## The sharp momentum cutoff behind the Landau pole

In reduced Bogoliubov–Dirac–Fock theory the polarised vacuum screens an external charge, and the screening limits the physical coupling at a given cutoff. The value of this limit depends on the cutoff profile. For a sharp cutoff, modes below $\Lambda$ respond fully, modes above it not at all. Here the edge is given a soft decreasing profile, and the resulting shift of the Landau cutoff is derived under stated conditions on that profile.

### Premises and conventions

Units are $\hbar=m=c=1$, so $\Lambda$ is measured in units of $mc$. The bare coupling is $\alpha>0$, and $E_p=\sqrt{1+p^2}$. The vacuum has all negative-energy states filled, exchange is omitted, and the external charge is weak enough for linear response. The physical coupling $\alpha_{\rm phys}$ is defined by the total charge seen at wavevector $k\to0$.

Let the free one-particle operator be

$$D_w(\mathbf p)=\frac{E_p}{w(p/\Lambda)}\,h(\mathbf p),\qquad h(\mathbf p)=\frac{\boldsymbol\alpha\cdot\mathbf p+\beta}{E_p},$$

where $\boldsymbol\alpha,\beta$ are the Dirac matrices. The profile $w$ decreases from $w(0)=1$ to zero at infinity. The sharp cutoff is the limiting case $w(x)=\Theta(1-x)$, in which modes above $\Lambda$ have infinite energy and are removed.

### Where the profile enters

Since $h^2=1$, the spectral projectors are $P_\pm=(1\pm h)/2$, whatever the profile. With $\mathbf p_\pm=\mathbf p\pm\mathbf k/2$ and $E_\pm=E_{p_\pm}$, the spin-summed overlap between filled and empty states is

$$T=\operatorname{Tr}\,[P_+(\mathbf p_+)P_-(\mathbf p_-)]
=1-\frac{1+\mathbf p_+\cdot\mathbf p_-}{E_+E_-}
=\frac12\left[\frac{k^2}{E_p^2}-\frac{(\mathbf p\cdot\mathbf k)^2}{E_p^4}\right]+O(k^4).$$

The profile therefore enters through the energy denominators. Write $w_\pm=w(p_\pm/\Lambda)$. Two equal contributions, from the two directions of momentum transfer, give the static number-density response to a potential energy:

$$\chi(k)=-2\int\frac{d^3p}{(2\pi)^3}\,\frac{T}{E_+/w_++E_-/w_-}.$$

Define $B_w=-\lim_{k\to0}4\pi\chi(k)/k^2$. The denominator tends to $2E_p/w(p/\Lambda)$, and the angular average of $(\mathbf p\cdot\mathbf k)^2$ is $p^2k^2/3$. Hence

$$B_w(\Lambda)=\frac1\pi\int_0^\infty b(p)\,w(p/\Lambda)\,dp,\qquad
b(p)=\frac{p^2}{E_p^3}-\frac{p^4}{3E_p^5}.$$

The induced charge is $-\alpha B_w$ times the total charge. Self-consistency gives $\rho_{\rm tot}=\rho_{\rm ext}-\alpha B_w\rho_{\rm tot}$, so that

$$\alpha_{\rm phys}=\frac{\alpha}{1+\alpha B_w},\qquad
\alpha_{\rm phys}B_w=1-\frac{\alpha_{\rm phys}}{\alpha}<1 .$$

The bound holds for every profile with finite $B_w$ and every finite positive $\alpha$. What depends on the profile is the value of $B_w$ at given $\Lambda$.

### The sharp result

For $w=\Theta(1-x)$, the substitution $z=p/E_p$, $dz=dp/E_p^3$ gives

$$B(\Lambda)=\frac1\pi\int_0^{z_0}\frac{z^2-z^4/3}{1-z^2}\,dz
=\frac1\pi\left[\frac23\operatorname{arsinh}\Lambda-\frac23z_0+\frac19z_0^3\right],
\qquad z_0=\frac{\Lambda}{\sqrt{1+\Lambda^2}}.$$

At large cutoff,

$$B(\Lambda)=\frac{2}{3\pi}\ln(2\Lambda)-\frac{5}{9\pi}+\frac{1}{3\pi\Lambda^2}+O(\Lambda^{-4}).$$

The Landau cutoff $\Lambda_L$ is defined by $\alpha_{\rm phys}B(\Lambda_L)=1$, which corresponds to $\alpha\to\infty$ at fixed $\alpha_{\rm phys}$. Up to terms of order $\Lambda_L^{-2}$,

$$\ln(2\Lambda_L)=\frac{3\pi}{2\alpha_{\rm phys}}+\frac56 .$$

### The first correction for a soft edge

Let $w$ be continuous and piecewise differentiable. Then

$$w(p/\Lambda)=\int_{p/\Lambda}^{\infty}[-w'(x)]\,dx .$$

Inserting this in $B_w$ and exchanging the integrals, which is allowed because both integrands are non-negative, gives

$$B_w(\Lambda)=\int_0^\infty[-w'(x)]\,B(x\Lambda)\,dx .$$

A soft cutoff is thus a weighted average of sharp ones. The weight $-w'$ is non-negative and integrates to 1; averages over it are written $\langle\cdots\rangle$.

Assume further that $-w'(x)\le Cx$ for $x\le1$, with a constant $C$, and that $\langle|\ln x|\rangle$ is finite. Replacing $B(x\Lambda)$ by its logarithmic form leaves an error bounded by a multiple of $(x\Lambda)^{-2}$ for $x\Lambda\ge1$, and by a multiple of $1+|\ln(x\Lambda)|$ for $x\Lambda<1$. Averaging these bounds gives $O(\Lambda^{-2}\ln\Lambda)$. Therefore

$$B_w(\Lambda)=B(\Lambda)+\frac{2}{3\pi}\langle\ln x\rangle+O(\Lambda^{-2}\ln\Lambda).$$

The first correction is a constant; the coefficient of $\ln\Lambda$ is unchanged. Let $\Lambda_w$ be the soft Landau cutoff, defined by $\alpha_{\rm phys}B_w(\Lambda_w)=1$. At fixed $\alpha_{\rm phys}$, and up to the same remainder,

$$\boxed{\;\ln\Lambda_w=\ln\Lambda_L-\langle\ln x\rangle\;}$$

For a narrow edge, let $-w'$ be supported in $|x-1|\le\delta$ with mean 1 and variance $\sigma^2$. Expanding the logarithm gives $\langle\ln x\rangle=-\sigma^2/2+O(\delta^3)$. The shift starts at second order in the width and raises the Landau cutoff.

### Size at the Landau cutoff

Take $\alpha_{\rm phys}$ equal to the fine-structure constant, $1/\alpha_{\rm phys}$ = 137.036. The sharp model gives $\log_{10}\Lambda_L$ = 280.51.

For a Gaussian profile $w=e^{-x^2}$, the substitution $t=x^2$ yields

$$\langle\ln x\rangle=\int_0^\infty2x\,e^{-x^2}\ln x\,dx
=\frac12\int_0^\infty e^{-t}\ln t\,dt=-\frac{\gamma_E}{2},$$

where $\gamma_E$ is Euler's constant. Two algebraic profiles provide a comparison:

| Profile $w(x)$ | $\langle\ln x\rangle$ | $\Lambda_w/\Lambda_L$ |
|---|---:|---:|
| $e^{-x^2}$ | $-\gamma_E/2$ | 1.33 |
| $(1+x^2)^{-1}$ | $0$ | 1 |
| $(1+x^2)^{-2}$ | $-1/2$ | 1.65 |

The ratios omit the remainder of order $\Lambda_L^{-2}\ln\Lambda_L$, a factor whose decimal logarithm is -558.2. The second row vanishes because its weight is even in $\ln x$. Softness alone therefore does not fix the shift; the balance of the edge on a logarithmic momentum scale does.

The full difference between soft and sharp response, $B_w(\Lambda)-B(\Lambda)$, is compared with its large-cutoff limit $\frac{2}{3\pi}\langle\ln x\rangle$ (horizontal lines) for the three profiles in the table. At cutoffs near $mc$ the difference still varies with $\Lambda$; at large $\Lambda$ each curve levels off at its own constant.

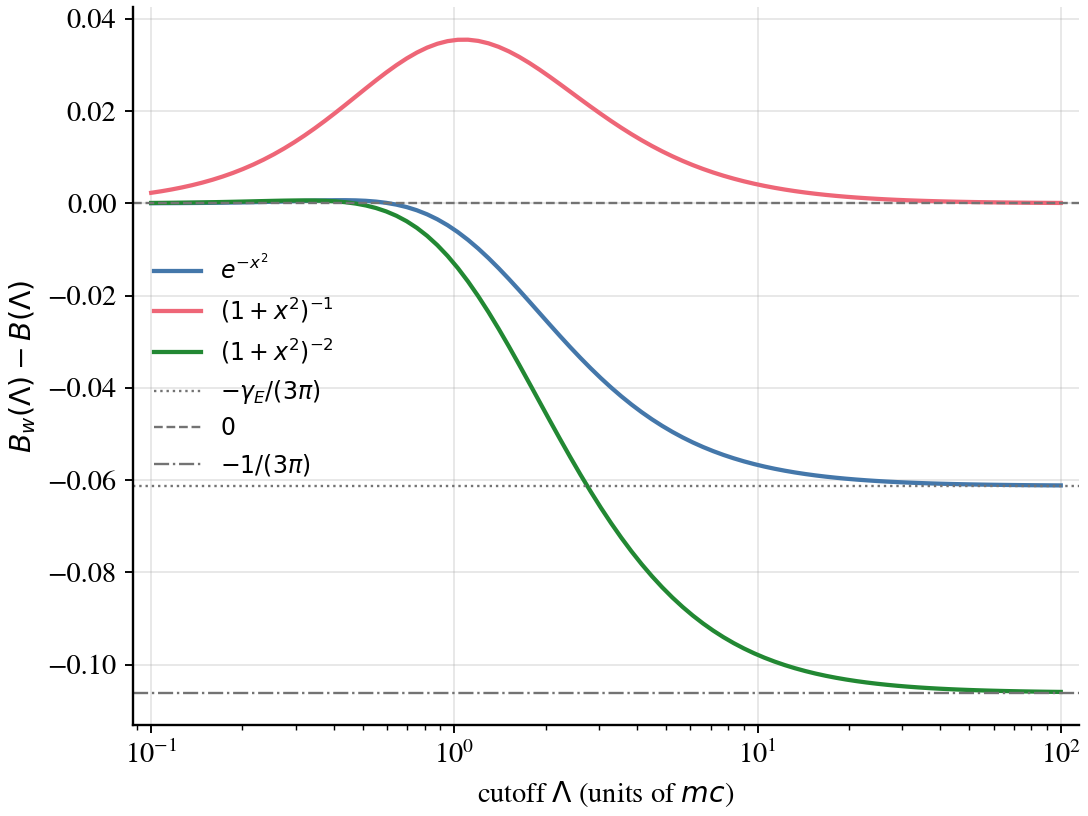

The Gaussian edge raises $\log_{10}\Lambda_L$ by 0.125, a fraction 4.47 × 10⁻⁴ of its value. Seen at the fixed cutoff $\Lambda=\Lambda_L$, the same correction reads

$$\alpha_{\rm phys}B_w(\Lambda_L)=1-\frac{\gamma_E\,\alpha_{\rm phys}}{3\pi},$$

which lies below 1 by 4.47 × 10⁻⁴. The small gap has a large effect on the bare coupling. From $1/\alpha=1/\alpha_{\rm phys}-B_w(\Lambda_L)$,

$$\alpha=\frac{3\pi}{\gamma_E},$$

or 16.3. At the numerical cutoff where the sharp model needs an infinite bare coupling, the Gaussian model needs a finite one. The divergence is moved to $\Lambda_w=e^{\gamma_E/2}\Lambda_L$, not removed: $B_w$ still grows without bound as $\Lambda$ increases.